# Theta-function inversion for the methyl rotor of toluene

## Model and data

Model the methyl group as a free rotor on a fixed ring, with levels $Bm^2$, integer $m$, and $B=\hbar^2/2I$ for moment of inertia $I$. Take thermal equilibrium within the species of total proton spin 3/2. Rotation by $2\pi/3$ permutes the protons evenly and leaves their symmetric spin function unchanged, so $m=3n$. Without the constant spin factor,

$$Z=\sum_{n=-\infty}^{\infty}q^{n^2},\qquad q=e^{-x},\qquad x=\frac{9B}{k_BT}.$$

Let $r=\langle(-1)^n\rangle$, the population of even $n$ minus that of odd $n$. The readings below are made for the exercise, with independent standard errors $\sigma_r$ = 0.003 and error-free temperatures.

| $T$ (K) | 20 | 40 | 80 | 120 |
|---|---|---|---|---|
| $r$ | 0.881 | 0.469 | 0.115 | 0.025 |

**Find** $B$ and $I$, with errors.

## Modular transformation

For $\operatorname{Im}\tau>0$ and nome $q=e^{i\pi\tau}$ define

$$\theta_3(z|\tau)=\sum_n e^{i\pi\tau n^2+2inz}.$$

The theta constants are $\theta_3(\tau)=\theta_3(0|\tau)$, $\theta_4(\tau)=\theta_3(\pi/2|\tau)$ and $\theta_2(\tau)=\sum_n e^{i\pi\tau(n+1/2)^2}$. With the principal square root,

$$\int_{-\infty}^{\infty}e^{i\pi\tau u^2+2iu(z-\pi l)}\,du=(-i\tau)^{-1/2}e^{(z-\pi l)^2/(i\pi\tau)}.$$

Poisson summation over integer $l$ gives

$$\theta_3(z|\tau)=(-i\tau)^{-1/2}e^{z^2/(i\pi\tau)}\,\theta_3\!\left(\frac z\tau\,\Big|-\frac1\tau\right).$$

At $z=\pi/2$ the Gaussians are centred on half-integers, so $\theta_4(\tau)=(-i\tau)^{-1/2}\theta_2(-1/\tau)$. Replacing $\tau$ by $-1/\tau$ gives the same relation with $\theta_2$ and $\theta_4$ exchanged.

## Nome inversion

For the rotor $\tau=ix/\pi$, $Z=\theta_3$ and $r=\theta_4/\theta_3$. Define the moduli $k=\theta_2^2/\theta_3^2$ and $k'=\theta_4^2/\theta_3^2=r^2$. For $0<q<1$, Jacobi's identities read

$$k^2+k'^2=1,\qquad K(k)\equiv\int_0^{\pi/2}\frac{d\phi}{\sqrt{1-k^2\sin^2\phi}}=\frac\pi2\theta_3^2.$$

The transformation exchanges $k$ and $k'$, and sends $q$ to $q'=e^{-\pi^2/x}$. Hence $K'\equiv K(k')=(x/\pi)K$, and

$$\boxed{x=\pi\frac{K'}{K},\qquad Z=\sqrt{\frac{2K}{\pi}},\qquad k^2=1-r^4.}$$

For a series form, separate even and odd $n$ and revert:

$$\epsilon\equiv\frac{1-r}{2(1+r)}=\frac{q+q^9+\dots}{1+2q^4+\dots},\qquad q=\epsilon+2\epsilon^5+O(\epsilon^9).$$

Replacing $r$ by $(1-r^4)^{1/4}$ yields $q'$ instead. Since $\ln q\,\ln q'=\pi^2$, the smaller nome is at most $e^{-\pi}$; it is $q'$ when $r^4<1/2$.

## Error propagation

Legendre's relation in Wronskian form is

$$K\frac{dK'}{dk}-K'\frac{dK}{dk}=-\frac{\pi}{2kk'^2}.$$

With $dk/dr=-2r^3/k$,

$$\frac{dx}{dr}=\frac{\pi^2}{r(1-r^4)K^2}>0,$$

so each reading in $0<r<1$ fixes one $B=xk_BT/9$. To first order in $\sigma_r$,

$$\frac{\sigma_B}{B}=A\,\sigma_r,\qquad A=\frac{\pi}{r(1-r^4)KK'}.$$

At both ends of the interval $r(1-r^4)$ vanishes linearly while $KK'$ grows only logarithmically, so $A$ diverges there. Its minimum is 1.49, at $r$ = 0.54.

## Solution

| $T$ (K) | $x$ | $Z$ | $A$ | $B/hc$ (cm⁻¹) |
|---|---|---|---|---|
| 20 | 3.45 | 1.06 | 2.59 | 5.33 ± 0.04 |
| 40 | 1.71 | 1.36 | 1.51 | 5.28 ± 0.02 |
| 80 | 0.864 | 1.91 | 3.05 | 5.34 ± 0.05 |
| 120 | 0.563 | 2.36 | 9.13 | 5.22 ± 0.14 |

Weights $w_j=\sigma_{B,j}^{-2}$ give a mean $\bar B$ with error $(\sum_j w_j)^{-1/2}$, and $I$ has the same relative error. The model's parameters are

- $\bar B/hc$ = 5.298 ± 0.019 cm⁻¹,
- $I$ = 3.182 ± 0.011 amu Å².

The sum $\chi^2=\sum_j w_j(B_j-\bar B)^2$ is 2.4 for three degrees of freedom, so one constant fits all four readings.

The error amplification $A=\sigma_B/(B\sigma_r)$, plotted against $r$ with the four readings marked, shows why they carry unequal weights although they share the same $\sigma_r$. The reading at 40 K, with $A$ = 1.51, lies close to the broad minimum of 1.49 and dominates the mean. The reading at 120 K lies on the steep rise toward $r=0$, where $A$ = 9.13, and contributes least.

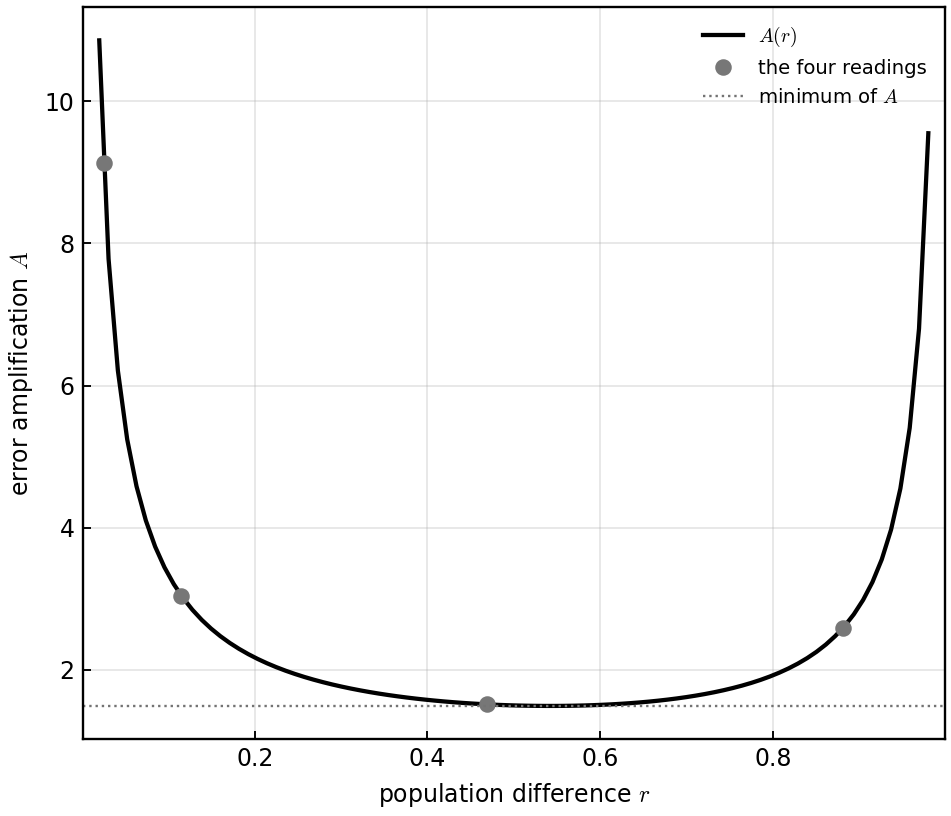

At 300 K the transformed series

$$Z=\sqrt{\pi/x}\,(1+2q'+\dots)$$

has $2q'$ = 4 × 10⁻¹⁹. Its leading term gives $\sigma_Z/Z=\sigma_B/2B$ and predicts $Z$ = 3.707 ± 0.007.